# Oxygen adatoms slowed by vacancy traps: a model of O on basal-plane Ru

## The problem

**Lecturer:** Consider a model of oxygen adatoms on a terrace of the basal plane of ruthenium. Adatoms hop between terrace sites, and surface vacancies hold them immobile until they are released. The conditions are:

- temperature $T$ = 500 K;
- fraction of all adsorption sites that are vacancy traps, $x$ = 0.001;
- adatoms per adsorption site, $\theta$ = 10⁻⁵;
- observation time $t$ = 0.1 s.

The model parameters are all assumed:

- hop length $a$ = 0.27 nm on a triangular lattice of terrace sites;
- hop prefactor $\nu$ = 10¹³ s⁻¹, counting all six directions together;
- hop barrier $E_m$ = 0.6 eV;
- binding free energy of a trap relative to a terrace site, $B$ = 0.35 eV;
- release rate from a trap, $k_d$ = 2000 s⁻¹.

Find:

1. the equilibrium ratio $K$ of trapped to mobile adatoms;
2. the long-time diffusion coefficient $D^*$;
3. the root-mean-square displacement after time $t$, and the effect of starting with every adatom mobile;
4. the effective activation energy of $D^*$ at this temperature.

**Student:** What may I assume about the traps?

**Lecturer:** Each site, terrace or trap, holds at most one adatom, and adatoms do not otherwise interact. The traps are spread so that every mobile adatom is captured at the same rate $k_t$. Capture and release leave its position unchanged. $B$ is positive and is the site free energy on the terrace minus that in a trap, without the entropy of distributing adatoms over sites. I take $\nu$, $E_m$, $B$ and $x$ as independent of temperature.

## The equilibrium ratio

**Student:** The trap fraction is 0.001. Why isn't the diffusion coefficient lowered by just that fraction?

**Lecturer:** Because the slowing depends on how many adatoms sit in traps, and binding weights each trap. Let $p$ be the occupied fraction of terrace sites and $q$ that of traps. For single occupancy without interactions, the chemical potential on sites of free energy $g$ and occupancy $f$ is

$$\mu = g + k_BT\ln\frac{f}{1-f}.$$

Equating $\mu$ for the two kinds of site gives

$$\frac{q}{1-q} = e^{B/k_BT}\,\frac{p}{1-p}.$$

When $p$ and $q$ are both much smaller than 1, this becomes $q/p = e^{B/k_BT}$. The trapped and mobile populations per site are $xq$ and $(1-x)p$, so

$$K = \frac{xq}{(1-x)p} = \frac{x}{1-x}\,e^{B/k_BT}.$$

**Student:** Could I write $K \approx x\,e^{B/k_BT}$?

**Lecturer:** Yes, for $x \ll 1$. That expression equals $(1-x)K$, so it is low by the fraction $x$, here 0.001. I'll keep the factor $1-x$ in the numbers.

The thermal energy is $k_BT$ = 43.1 meV. The Boltzmann factor is therefore exp(350 meV / 43.1 meV) = 3370, and

$K$ = (0.001 / 0.999) × 3370 = 3.38.

The mobile fraction is $1/(1+K)$ = 0.229, and the trapped fraction is $K/(1+K)$ = 0.771.

**Student:** You assumed that the traps are nearly empty, yet you find that a fraction 0.771 of the adatoms is trapped. Isn't that a contradiction?

**Lecturer:** No. The first statement counts traps and the second counts adatoms. Even if every adatom were trapped, the trap occupancy would be $\theta/x$ = 0.0100. With the trapped fraction just found,

$$q = \frac{\theta}{x}\,\frac{K}{1+K},$$

which gives $q$ = 0.00771. The full equilibrium condition multiplies the dilute ratio $K$ by $(1-q)/(1-p)$. Since $q \le \theta/x$ and $p \ge 0$, this factor is at least $1-\theta/x$ = 0.990. Since $B>0$ makes $q>p$, it is also below 1. The dilute ratio is thus high by a small, bounded amount.

## From trapping to diffusion

**Student:** I accept $K$. But why should the diffusion coefficient be divided by $1+K$? An adatom moves at full speed whenever it is mobile.

**Lecturer:** That is the reason: it contributes displacement during its mobile time. Let $m(\mathbf r,t)$ and $s(\mathbf r,t)$ be the probability densities for finding an adatom mobile or trapped at displacement $\mathbf r$ from its start. With $D$ the diffusion coefficient in the mobile state,

$$\frac{\partial m}{\partial t}=D\nabla^2m-k_tm+k_ds,\qquad
\frac{\partial s}{\partial t}=k_tm-k_ds.$$

Add the equations, multiply by $r^2$ and integrate over the plane. The exchange terms cancel. Two integrations by parts, with $m$ vanishing rapidly at large distance, move the Laplacian onto $r^2$. In two dimensions $\nabla^2r^2=4$, so

$$\frac{d\langle r^2\rangle}{dt}=4D\,P_m(t),\qquad P_m(t)=\int m\,d^2r.$$

Here $P_m$ is the probability of being mobile.

**Student:** Then I need $P_m(t)$, and it depends on how the adatom started.

**Lecturer:** Integrate the first rate equation over the plane. The diffusion term vanishes, and the trapped probability is $1-P_m$:

$$\frac{dP_m}{dt}=-k_tP_m+k_d(1-P_m).$$

At equilibrium the capture and release fluxes balance, so $K=k_t/k_d$. The solution is

$$P_m(t)=\frac1{1+K}+\left[P_m(0)-\frac1{1+K}\right]e^{-t/\tau},\qquad
\tau=\frac1{k_t+k_d}.$$

Integrating $4DP_m$ from zero displacement gives

$$\langle r^2\rangle=4D\left\{\frac{t}{1+K}+\left[P_m(0)-\frac1{1+K}\right]\tau\left(1-e^{-t/\tau}\right)\right\}.$$

The second term stays bounded while the first grows in proportion to $t$. Hence, for any starting state,

$$D^*=\lim_{t\to\infty}\frac{\langle r^2\rangle}{4t}=\frac{D}{1+K}.$$

**Student:** A mean square could hide two populations, one fast and one stuck. Does a density profile also spread with $D^*$?

**Lecturer:** Try a ripple of wave number $\kappa$, with $m$ and $s$ both proportional to $e^{i\boldsymbol\kappa\cdot\mathbf r+\lambda t}$. The two rate equations then require

$$\lambda^2+(D\kappa^2+k_t+k_d)\lambda+D\kappa^2k_d=0.$$

As $\kappa\to0$, one root tends to $-(k_t+k_d)$: this is the decay of a local imbalance between mobile and trapped adatoms. The other root vanishes as $\kappa^2$. For it, $\lambda^2$ and $D\kappa^2\lambda$ are of order $\kappa^4$, which leaves

$$\lambda\to-\frac{k_d}{k_t+k_d}\,D\kappa^2=-\frac{D}{1+K}\,\kappa^2=-D^*\kappa^2.$$

A long-wavelength profile therefore spreads with the same $D^*$. Exchange joins the two populations into one.

## The diffusion coefficients

**Student:** We still need $D$ itself.

**Lecturer:** The total hop rate on the terrace is

$$\Gamma=\nu e^{-E_m/k_BT}.$$

Successive hops are independent and the six directions equally likely, so cross terms between hops average to zero. After time $t$ in the mobile state, $\langle r^2\rangle=\Gamma t\,a^2$. Comparison with $4Dt$ gives

$$D=\frac{\Gamma a^2}{4}.$$

With the data,

$\Gamma$ = (10¹³ s⁻¹) × exp(−600 meV / 43.1 meV) = 8.96 × 10⁶ s⁻¹,

$D$ = (8.96 × 10⁶ s⁻¹) × (0.27 nm)² / 4 = 1.63 × 10⁵ nm²/s.

The long-time coefficient is

$D^*$ = (1.63 × 10⁵ nm²/s) / (1 + 3.38) = **3.73 × 10⁴ nm²/s**, or 3.73 × 10⁻¹⁰ cm²/s.

**Student:** You never used the release rate. Shouldn't a trap that releases slowly reduce $D^*$ more?

**Lecturer:** If $k_d$ falls while $k_t$ stays fixed, $K=k_t/k_d$ rises and $D^*$ falls. If both rates change by the same factor, $K$ and $D^*$ stay the same. What changes then is $\tau$, the time needed to reach equilibrium between the two states. Here $K$ is fixed by $x$, $B$ and $T$, so the assumed release rate determines the capture rate:

$k_t=Kk_d$ = 3.38 × (2000 s⁻¹) = 6750 s⁻¹,

$\tau$ = 1 / (6750 s⁻¹ + 2000 s⁻¹) = 0.114 ms.

The observation time is more than a hundred times $\tau$.

## Displacement and starting state

**Student:** So I can use $4D^*t$ directly?

**Lecturer:** For an equilibrated start, $P_m(0)=1/(1+K)$, the bracket in the displacement formula vanishes, and $\langle r^2\rangle=4D^*t$ at every time within the model. Thus

$\langle r^2\rangle$ = 4 × (3.73 × 10⁴ nm²/s) × (0.1 s) = 1.49 × 10⁴ nm²,

$\sqrt{\langle r^2\rangle}$ = **122 nm**.

**Student:** And if every adatom starts mobile? It gets a head start.

**Lecturer:** Then $P_m(0)=1$, and the extra mean-square displacement is

$$\Delta=4D\,\frac{K}{1+K}\,\tau\left(1-e^{-t/\tau}\right).$$

Its value is 57.6 nm², which is a fraction 0.00386 of $4D^*t$. The root-mean-square displacement becomes 122 nm. The head start remains, but it ceases to grow once $t\gg\tau$, so it drops out of $D^*$.

## The effective activation energy

**Student:** For the last part, I would add the binding energy to the hop barrier and quote $E_m+B$.

**Lecturer:** That sum is the limit $K\gg1$. Define the effective activation energy by the local slope, with $b=1/k_BT$:

$$E^*=-\frac{d\ln D^*}{db}.$$

Since $\ln D^*=\text{constant}-bE_m-\ln(1+K)$ and $dK/db=BK$,

$$E^*=E_m+\frac{K}{1+K}\,B.$$

The binding free energy enters weighted by the trapped fraction:

$E^*$ = 0.6 eV + 0.771 × (0.35 eV) = **0.870 eV**.

Temperature $T$ is varied in the plot of $E^*$, with $x$ = 0.001, $E_m$ = 0.6 eV and $B$ = 0.35 eV held fixed. As $T$ rises, $E^*$ falls from close to your sum $E_m+B$ towards the bare hop barrier $E_m$. At the given 500 K it lies between these limits, so neither can stand in for it.

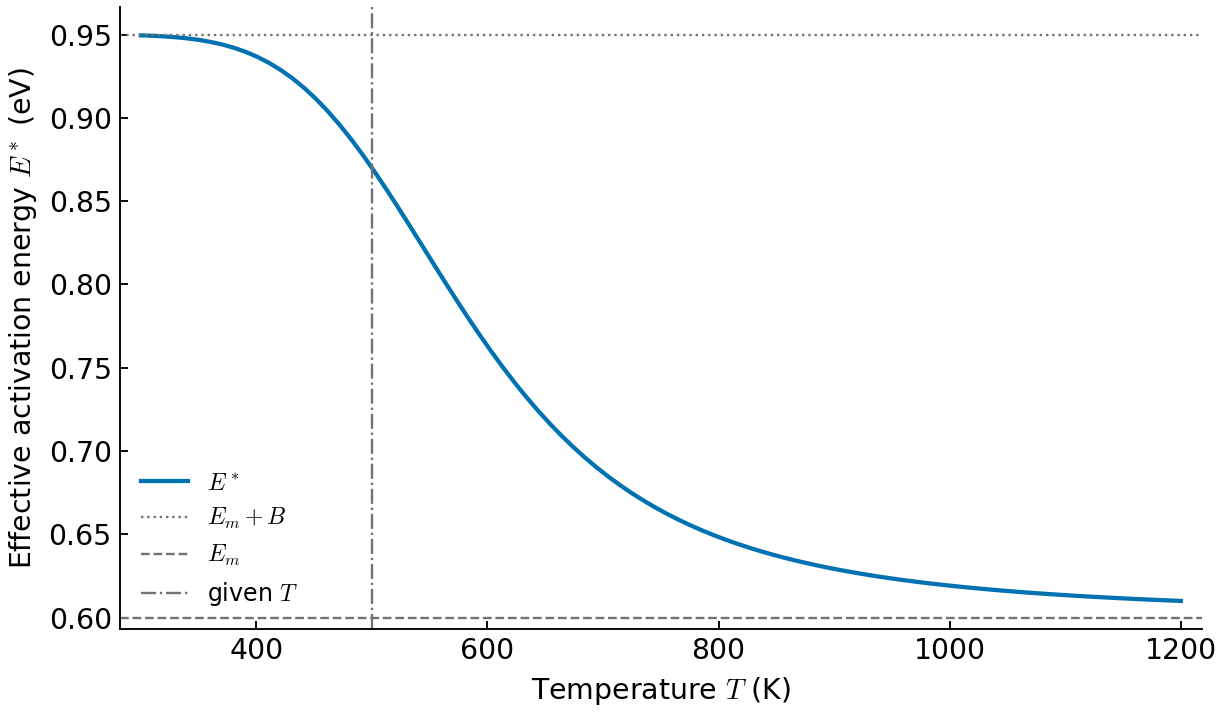

**Student:** So raising the temperature speeds up the hops and also empties the traps.

**Lecturer:** Yes. With $B>0$, $K$ falls as $T$ rises, so both changes increase $D^*$. The answers for this model are $K$ = 3.38, $D^*$ = 3.73 × 10⁴ nm²/s, a displacement of 122 nm from an equilibrated start, and $E^*$ = 0.870 eV.